\section*{Fowler--Nordheim clamp on the potential of a charged trench floor}

A trench has been etched down to polysilicon. Its floor is part of a polysilicon gate that rests on a thin oxide above a silicon substrate. More positive than negative charge arrives at the floor, so the floor charges until tunnelling through the oxide removes charge as fast as the plasma supplies it. The aim is a closed formula for the floor potential at that balance.

At each heading ``Predict'', cover the text below it and write down your own next step before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The substrate is the zero of potential. The polysilicon, including the exposed floor, is an equipotential at $V>0$.
\item The whole of $V$ drops across the oxide of thickness $t$. Band bending in the two semiconductors and any built-in voltage are set to zero.
\item The oxide is laterally uniform and holds no charge in its volume.
\item The plasma delivers a constant net current $I>0$ to the gate. With $A$ the area of the gate oxide, $J=I/A$ is the net charging current density. It refers to the oxide area, not to the exposed floor area.
\item Charge leaves the gate through the oxide alone, with the current density
\begin{equation}
F(E)=a\,E^{2}\,e^{-b/E},\qquad E>0,
\label{eq:law}
\end{equation}
where $a>0$ and $b>0$ are constants and $E$ is the magnitude of the oxide field. The model uses this formula at every positive field.
\end{enumerate}

The field points from the gate to the substrate. Conventional current flows in the same direction, so electrons tunnel from the substrate into the gate and neutralise its positive charge.

\subsection*{2. From field to voltage}

\textbf{Predict.} How does the field vary with depth in the oxide, and what does this make of $V$?

Gauss's law in one dimension states that the derivative of $\varepsilon E$ with respect to depth equals the volume charge density, where $\varepsilon$ is the oxide permittivity. By premise 3 the density is zero and $\varepsilon$ is constant, so $E$ is the same at every depth. Integration across the oxide gives
\begin{equation}
V=\int_0^t E\,dx=E\,t .
\label{eq:V}
\end{equation}
It is therefore enough to find the field.

\subsection*{3. The charge balance}

Let $C'=\varepsilon/t$ be the oxide capacitance per unit area, and let the charge of the gate reside on its face towards the oxide. The charge per unit area is then $C'V$. It grows by the plasma current and shrinks by the tunnelling current:
\begin{equation}
C'\frac{dV}{d\tau}=J-F(V/t),
\label{eq:balance}
\end{equation}
with $\tau$ the time.

\textbf{Predict.} Which equation fixes the steady state, and does the capacitance enter it?

In a steady state the left side vanishes. The capacitance drops out, and what remains is
\begin{equation}
J=a\,E^{2}\,e^{-b/E}.
\label{eq:steady}
\end{equation}

\subsection*{4. There is one steady field}

Before solving equation~(\ref{eq:steady}), check that it has a solution and that there is no second one.

\textbf{Predict.} Which property of $F$ would settle both questions?

Monotonic growth from zero to infinity would do so. The product rule gives
\begin{equation}
F'(E)=a\left(2E+E^{2}\,\frac{b}{E^{2}}\right)e^{-b/E}
=a\,(2E+b)\,e^{-b/E}>0 .
\label{eq:slope}
\end{equation}
Thus $F$ increases strictly. As $E\to0^{+}$, both $E^{2}$ and $e^{-b/E}$ tend to zero, and so does $F$. As $E\to\infty$, the exponential tends to 1 while $E^{2}$ grows without bound, so $F\to\infty$. A continuous, strictly increasing function with these limits takes each positive value $J$ exactly once. There is one steady field $E_s$ and one steady voltage $V_s=E_st$.

\subsection*{5. Solving for the field}

The unknown stands both in a power and in an exponent. The Lambert function handles this combination once the equation has the form
\begin{equation}
u\,e^{u}=z .
\label{eq:lambertform}
\end{equation}
For $z>0$ the real solution is $u=W(z)$, with $W$ the principal branch. It is the sole real solution: $ue^{u}$ is not positive for $u\le0$, and for $u>0$ it increases strictly from zero to infinity.

\textbf{Predict.} The law contains $E^{2}$, but the target form contains $u$ to the first power. What removes the square?

Take the square root of equation~(\ref{eq:steady}). All factors are positive, so the positive root applies and no solution is gained or lost:
\begin{equation}
\sqrt{\frac{J}{a}}=E\,e^{-b/(2E)} .
\label{eq:root}
\end{equation}
The square root has also halved the exponent. This is the origin of the factor 2 in the final formula.

\textbf{Predict.} Which dimensionless variable should replace $E$?

The exponent suggests
\begin{equation}
u=\frac{b}{2E},\qquad E=\frac{b}{2u},\qquad u>0 .
\label{eq:u}
\end{equation}
Insert this in equation~(\ref{eq:root}):
\begin{equation}
\sqrt{\frac{J}{a}}=\frac{b}{2u}\,e^{-u}.
\end{equation}
Multiply both sides by $u\,e^{u}$ and by $\sqrt{a/J}$:
\begin{equation}
u\,e^{u}=\frac{b}{2}\sqrt{\frac{a}{J}}\equiv z .
\label{eq:z}
\end{equation}
This is the required form, with $z>0$. Hence $u=W(z)$, and equation~(\ref{eq:u}) returns the field:
\begin{equation}
E_s=\frac{b}{2\,W(z)} .
\label{eq:E}
\end{equation}
Multiplication by $t$ gives the floor potential:
\begin{equation}
\boxed{\,V_s=\frac{t\,b}{2\,W(z)},\qquad
z=\frac{b}{2}\sqrt{\frac{a}{J}}\,}
\label{eq:result}
\end{equation}

\textbf{Check the units.} Since $aE^{2}$ is a current density, $\sqrt{a/J}$ has the unit of an inverse field. The product with $b$ is a pure number, as the argument of $W$ must be. The product $tb$ is a voltage.

\textbf{Check by substitution.} With $W=W(z)$, the right side of equation~(\ref{eq:steady}) becomes
\begin{equation}
a\,\frac{b^{2}}{4W^{2}}\,e^{-2W}
=\frac{ab^{2}}{4\,(We^{W})^{2}}
=\frac{ab^{2}}{4z^{2}}=J .
\end{equation}
The last step uses $z^{2}=ab^{2}/(4J)$.

\subsection*{6. Does the floor reach this potential?}

A steady state matters for the charging problem if the floor moves towards it.

\textbf{Predict.} What is the sign of $dV/d\tau$ when $V$ lies below $V_s$, and when it lies above?

Because $F$ increases, $F(V/t)<J$ below $V_s$ and $F(V/t)>J$ above it. Equation~(\ref{eq:balance}) then makes $V$ rise below $V_s$ and fall above it.

Consider a floor that starts uncharged, and set $F(0)=0$. With this value $F$ has a continuous derivative for $E\ge0$, since $F'(E)\to0$ as $E\to0^{+}$. Solutions of equation~(\ref{eq:balance}) are then unique, and the rising solution cannot meet the constant solution $V_s$ at a finite time. It increases and stays below $V_s$, so it has a limit. If that limit were smaller than $V_s$, the rate $dV/d\tau$ would tend to a positive constant and $V$ would grow without bound, a contradiction. The limit is $V_s$.

The final part of the approach follows from a small deviation $\delta=V-V_s$. To first order,
\begin{equation}
C'\frac{d\delta}{d\tau}=-\frac{F'(E_s)}{t}\,\delta .
\end{equation}
From equations~(\ref{eq:law}) and~(\ref{eq:slope}), $F'(E)=F(E)\,(2+b/E)/E$. At the steady field, $F=J$ and $b/E_s=2W(z)$, so
\begin{equation}
\frac{F'(E_s)}{t}=\frac{2J\,[1+W(z)]}{V_s} .
\end{equation}
The deviation decays exponentially with the time constant
\begin{equation}
\tau_s=\frac{C'V_s}{2J\,[1+W(z)]} .
\label{eq:tau}
\end{equation}
Here $C'V_s/J$ is the time in which the plasma current alone would deliver the steady charge. The time constant is shorter than this by the factor $2[1+W(z)]$.

\subsection*{7. Why the result is a clamp}

The word ``clamp'' claims that the potential responds weakly to the current. The logarithmic slope $d\ln V_s/d\ln J$ measures this response: it is the relative change in voltage per relative change in current, for small changes.

\textbf{Predict.} If the exponential factor were absent from the law, what would the slope be?

The law would read $J=aE^{2}$, so $V_s$ would be proportional to $J^{1/2}$ and the slope would be $1/2$. Now include the exponential. The logarithm of $We^{W}=z$ is
\begin{equation}
W+\ln W=\ln z .
\label{eq:log}
\end{equation}
Differentiate with respect to $\ln z$, using $dW=W\,d\ln W$:
\begin{equation}
(1+W)\,\frac{d\ln W}{d\ln z}=1 .
\end{equation}
At fixed $a$, $b$ and $t$, equation~(\ref{eq:result}) gives $d\ln V_s=-d\ln W$ and $d\ln z=-\tfrac12\,d\ln J$. The two minus signs cancel:
\begin{equation}
\frac{d\ln V_s}{d\ln J}=\frac{1}{2\,[1+W(z)]} .
\label{eq:clamp}
\end{equation}
The slope is positive and below $1/2$. A larger $W$ means a firmer clamp.

\textbf{Predict.} Is there a highest potential that no current can exceed?

There is none in this model. As $J\to\infty$, $z\to0$ and $W(z)\to0$, so $V_s\to\infty$. The clamp is a weak dependence on current, not a ceiling.

The thickness acts differently. It is absent from $z$, so at fixed $J$, $a$ and $b$ the steady field does not depend on $t$, and the floor potential is proportional to $t$.

\subsection*{8. Evaluating $W$ with logarithms}

Equation~(\ref{eq:log}) also yields a method for a pocket calculator. Seek the zero of
\begin{equation}
g(u)=u+\ln u-\ln z,\qquad g'(u)=1+\frac1u .
\end{equation}

\textbf{Predict.} What does one Newton step, $u-g(u)/g'(u)$, become after simplification?

Put the terms over the common denominator $1+u$:
\begin{equation}
u_{k+1}=u_k-\frac{u_k\,(u_k+\ln u_k-\ln z)}{1+u_k}
=\frac{u_k\,(1+\ln z-\ln u_k)}{1+u_k} .
\label{eq:newton}
\end{equation}
For $\ln z>1$, start from $u_0=1$. Then $g(u_0)=1-\ln z<0$, so the start lies below the root. Since $g''(u)=-1/u^{2}<0$, each tangent lies on or above the graph of $g$, and its zero cannot lie beyond the root. Since $g<0$ and $g'>0$ below the root, each step moves upwards. The iterates therefore increase and are bounded by $W(z)$. They converge, and at their limit the Newton correction vanishes, which requires $g=0$. The limit is $W(z)$.

\subsection*{9. Numerical illustration}

Take a model gate oxide of thickness $t=5$\,nm under a polysilicon gate, with a net charging current density $J=1$\,mA/cm$^2$. The tunnelling constants are assumed: $a=0.001$\,mA/V$^2$ and $b=25$\,V/nm. The voltages below are results for this model oxide.

\textbf{Predict.} Which quantity should be computed first?

The argument of $W$ comes first, and its logarithm is sufficient:
\begin{equation}
\ln z=\ln\!\left(\frac{b}{2}\sqrt{\frac{a}{J}}\right)=15.190 .
\end{equation}
This exceeds 1, so equation~(\ref{eq:newton}) may start from $u_0=1$. The next four iterates are
\begin{equation}
\begin{aligned}
u_1&=8.09497, & u_2&=12.5485,\\
u_3&=12.6521, & u_4&=12.6521.
\end{aligned}
\end{equation}
The fourth agrees with $W(z)$ to within one part in a million. Equations~(\ref{eq:E}) and~(\ref{eq:result}) give
\begin{equation}
E_s=0.988\ \mathrm{V/nm},\qquad
V_s=4.94\ \mathrm{V}.
\end{equation}

One more condition supports the tunnelling picture behind the law. In a uniform field, a barrier of initial height $\Phi$ falls with distance $x$ as $\Phi-qE_sx$, where $q$ is the elementary charge. It is a complete triangle inside the oxide if it reaches zero before $x=t$, that is, if $qV_s>\Phi$. For an assumed barrier height of 3\,eV, the zero lies at $x=3.04$\,nm, which is inside the oxide.

\textbf{Predict.} By what factor does the floor potential rise if the charging current becomes ten times larger?

The slope from equation~(\ref{eq:clamp}) is 0.0366 at the original current. For the finite change, use the full formula with $z$ divided by $\sqrt{10}$. The potential becomes 5.39\,V, larger by a factor of 1.09. A tenfold current thus raises the floor potential of this model gate by 0.453\,V.

The clamp argument of Section 7 is illustrated by plotting $V_s$ from equation~(\ref{eq:result}) against $J$ for three oxide thicknesses, with $a=0.001$\,mA/V$^2$ and $b=25$\,V/nm held fixed. Across the six decades of current shown, each curve rises only by a factor of 1.67. At every current, a thicker oxide gives a higher floor potential, in proportion to $t$.

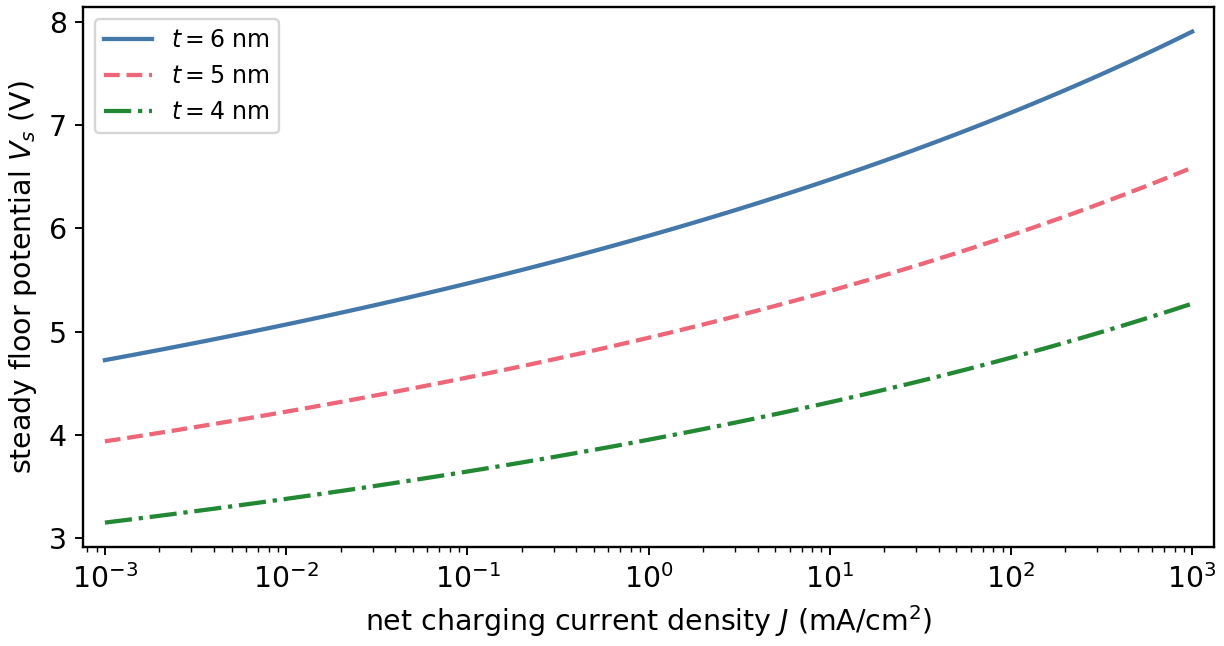

